Exponential screening by a grounded backplane

Student: A digital block injects current into the top of a thinned die, and a sensitive node sits some distance away on the same surface. Resistance spreads current out, so why shouldn't the potential fall off as 1/r?

Lecturer: Let's solve it and see. Take a silicon slab 0 ≤ z ≤ d, unbounded sideways, uniform and isotropic, with resistivity ρ and permittivity ε = ε₀εᵣ. The contact is a point at r = 0, z = 0, and r is the distance along the surface. The sensitive node is a point that draws no current. The back face z = d touches an ideal ground plane, so V = 0 there.

Student: You want radio frequencies, and silicon is also a dielectric. Doesn't a pure resistance miss that?

Lecturer: We can carry both. Use phasors with time factor exp(iωt), and take the field as quasi-static, E = −∇V. Conduction and displacement current add up to

J = −γ∇V, with γ = 1/ρ + iωε.

Charge conservation and Gauss's law together give ∇·J = 0. Since γ is uniform, ∇²V = 0 inside the slab. On the top face we require J_z = 0 away from the contact, hence ∂V/∂z = 0 there.

Student: And the contact itself?

Lecturer: Let I be the total current phasor entering the silicon, and let R = √(r² + z²). The potential I/(2πγR) sends the current density I/(2πR²) through a hemisphere of area 2πR², which is I in total. So a point contact means that V − I/(2πγR) has a bounded gradient around the axis r = 0. The last premises are that V is rotationally symmetric about that axis and stays bounded at large r.

Student: Now you'll separate variables. Why cosines?

Lecturer: They fit both faces. Put

kₙ = (n + 1/2)π/d, n = 0, 1, 2, …

Then cos(kₙz) has zero slope at z = 0 and vanishes at z = d. These functions are the complete set of eigenfunctions of −d²/dz² with those two boundary conditions. They are orthogonal on the slab, and the integral of cos²(kₙz) from 0 to d is d/2. The expansion coefficients of V are therefore

aₙ(r) = (2/d) ∫₀ᵈ V(r,z) cos(kₙz) dz.

Student: You can't differentiate the series term by term without a proof.

Lecturer: I differentiate the integral instead, at r > 0, where V is smooth. Laplace's equation says (1/r) ∂(r ∂V/∂r)/∂r = −∂²V/∂z², so

(1/r)(r aₙ′)′ = −(2/d) ∫₀ᵈ (∂²V/∂z²) cos(kₙz) dz.

Integrate by parts twice:

∫₀ᵈ (∂²V/∂z²) cos(kₙz) dz = [(∂V/∂z) cos(kₙz) + kₙV sin(kₙz)]₀ᵈ − kₙ² ∫₀ᵈ V cos(kₙz) dz.

At z = d the bracket vanishes because cos(kₙd) = 0 and V = 0. At z = 0 it vanishes because ∂V/∂z = 0 and sin 0 = 0. What remains is

(1/r)(r aₙ′)′ = kₙ² aₙ.

This is the modified Bessel equation of order zero, with solutions I₀(kₙr) and K₀(kₙr). I₀ grows without bound, which a bounded V forbids. Hence aₙ(r) = Aₙ K₀(kₙr).

Student: Then Aₙ must come from the current. But the current enters at one point, and you have infinitely many constants.

Lecturer: Weight the current with each cosine. Through a cylinder of radius r the weighted radial current is

Fₙ(r) = −2πrγ ∫₀ᵈ (∂V/∂r) cos(kₙz) dz = −πγd r aₙ′(r).

Let r → 0. The part of V with bounded gradient contributes nothing, because of the factor r. The singular part gives

I ∫₀ᵈ r² cos(kₙz)/(r² + z²)^(3/2) dz = I ∫ cos θ cos(kₙr tan θ) dθ,

where z = r tan θ and θ runs from 0 to arctan(d/r). At each fixed θ < π/2 the second cosine tends to 1, and the integrand never exceeds cos θ in magnitude. By dominated convergence the integral tends to ∫ cos θ dθ from 0 to π/2, which is 1. So Fₙ → I for every n.

On the other side, −r aₙ′ = Aₙ kₙr K₁(kₙr), and x K₁(x) → 1 as x → 0. Therefore πγd Aₙ = I, or Aₙ = I/(πγd).

For r > 0, V is smooth in z and meets both boundary conditions, so its cosine expansion converges uniformly, the top face included. At z = 0 every cosine equals 1, and

V(r) = (I/(πγd)) Σₙ K₀((n + 1/2)πr/d), n from 0 to ∞.

At ω = 0 we have 1/γ = ρ, and the prefactor is ρI/(πd).

Student: I'd have used image sources. Each image gives a potential like 1/distance. How can a sum of those be exponential?

Lecturer: Write it down. Reflection at the insulating top keeps the sign, and reflection at the grounded back reverses it. The images sit at z = 2md with sign (−1)^m, for all integers m. On the surface

V(r) = (I/(2πγ)) [1/r + 2 Σₘ (−1)^m/√(r² + 4m²d²)], m from 1 to ∞.

Inside the slab, pair each source with its mirror image in the plane z = d. Each pair is a difference of 1/√(r² + ξ²) between the ends of an interval in ξ, and these intervals, [z, 2d − z], [2d + z, 4d − z] and so on, do not overlap. The pair sum is thus at most 1/r in magnitude, so this potential is bounded at large r. It meets all our premises, and the derivation above shows that any such potential equals the Bessel series. The exponential decay comes from cancellation between images of opposite sign.

Student: You haven't shown the exponential yet. There are infinitely many Bessel functions in that sum.

Lecturer: Use the representation

K₀(x) = ∫₀^∞ exp(−x cosh t) dt, x > 0.

Put x = πr/(2d), so the terms are K₀((2n + 1)x). Since cosh t ≥ 1,

K₀((2n + 1)x) ≤ exp(−2nx) K₀(x).

Summing the geometric series bounds the whole sum:

K₀(x) ≤ Σₙ K₀((2n + 1)x) ≤ K₀(x)/(1 − exp(−πr/d)).

As r/d grows, the two bounds merge and the n = 0 term takes over.

Student: And K₀ itself?

Lecturer: Substitute s = 2 sinh(t/2). Then cosh t = 1 + s²/2 and dt = ds/√(1 + s²/4), so

K₀(x) = exp(−x) ∫₀^∞ exp(−xs²/2)/√(1 + s²/4) ds.

The inverse root lies between 1 − s²/8 and 1. The two Gaussian integrals give

√(π/(2x)) exp(−x) [1 − 1/(8x)] ≤ K₀(x) ≤ √(π/(2x)) exp(−x).

With x = πr/(2d) the root is √(d/r), and for r/d → ∞

V(r) → (I/(πγ√(dr))) exp(−πr/(2d)).

The bounds also limit the error. The ratio of the full V to this far form lies between 1 − d/(4πr) and 1/(1 − exp(−πr/d)).

Student: So where did my 1/r go?

Lecturer: Move the ground plane away. With h = π/d the series reads

V(r) = (I/(π²γ)) h Σₙ K₀((n + 1/2)hr).

K₀ is decreasing, so h times the sum differs from the integral of K₀(kr) over k from h/2 to ∞ by at most hK₀(hr/2). That bound vanishes as h → 0, because K₀ diverges only logarithmically at zero. From the representation of K₀, ∫₀^∞ K₀(x) dx = ∫₀^∞ dt/cosh t = π/2. Hence V → I/(2πγr) as d → ∞. Your 1/r belongs to silicon of unlimited depth.

Student: Thinning the die squeezes the current into a smaller cross-section. Shouldn't that raise the coupling?

Lecturer: Both effects are in the far form. Halving d at fixed r multiplies the prefactor by √2 and the exponential by exp(−πr/(2d)), with d the original thickness. The product is below 1 whenever r > (d/π) ln 2, so at large r/d the thinner die couples less.

Student: One more objection. A real contact has a size.

Lecturer: Let the current enter over a disk of radius a < r, with a rotationally symmetric density of one phase and one sign. Add up the point results. For a source point at radius s < r, average K₀(k × distance) over its angle. As a function of s, this average solves the same modified Bessel equation, is regular at s = 0 and equals K₀(kr) there. It is therefore I₀(ks)K₀(kr). Since I₀ rises from 1, the disk multiplies term n by a factor between 1 and I₀(kₙa). The factor does not depend on r, so the exponential in each term's decay is untouched.

Student: Then give me numbers for a stacked die.

Lecturer: Take d = 50 µm of silicon on its ground plane, a node at r = 200 µm, a contact radius a = 5 µm and a current amplitude of 0.1 mA at 2 GHz. The resistivity is an assumed 10 Ω·cm. The static dielectric constant is 11.7 (compiled value, Ioffe Institute, 300 K), and we use it at this frequency as a model premise.

First the frequency. ωρε = 0.130, so |1/γ| = ρ/√(1 + (ωρε)²) = 9.92 Ω·cm.

Next the geometry. The exponential falls by a factor e over 2d/π = 31.8 µm, and x = πr/(2d) = 6.28. Summing the series through n = 10 gives Σ K₀ = 9.17 × 10⁻⁴.

The results for the amplitude at the node are:

Point contact, full series: 57.86 µV
Point contact, far form: 58.95 µV
Upper bound for the disk contact: 58.22 µV
Point contact on silicon of unlimited depth: 7891 µV

In this model the ground plane lowers the point-contact coupling by a factor of 136. Current, resistivity and frequency cancel from that factor, which depends on r/d alone.

Where does the 1/r fall-off give way to the exponential? The plot shows the point-contact amplitude along the surface against r, with d = 50 µm, 0.1 mA, 2 GHz, ρ = 10 Ω·cm and εᵣ = 11.7 held fixed. Towards the contact the full series approaches the 1/r curve of unlimited depth, while from about r = d outwards it nearly coincides with the far form and drops ever further below 1/r.

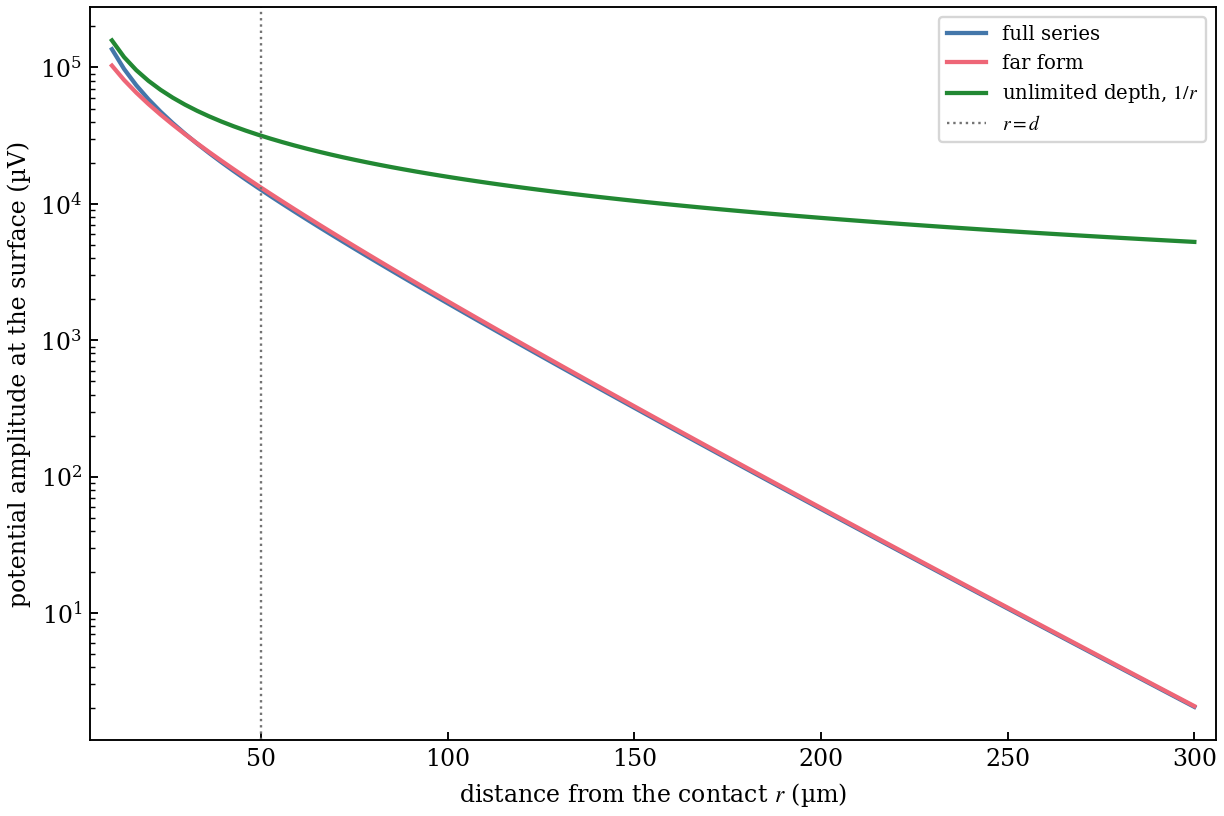

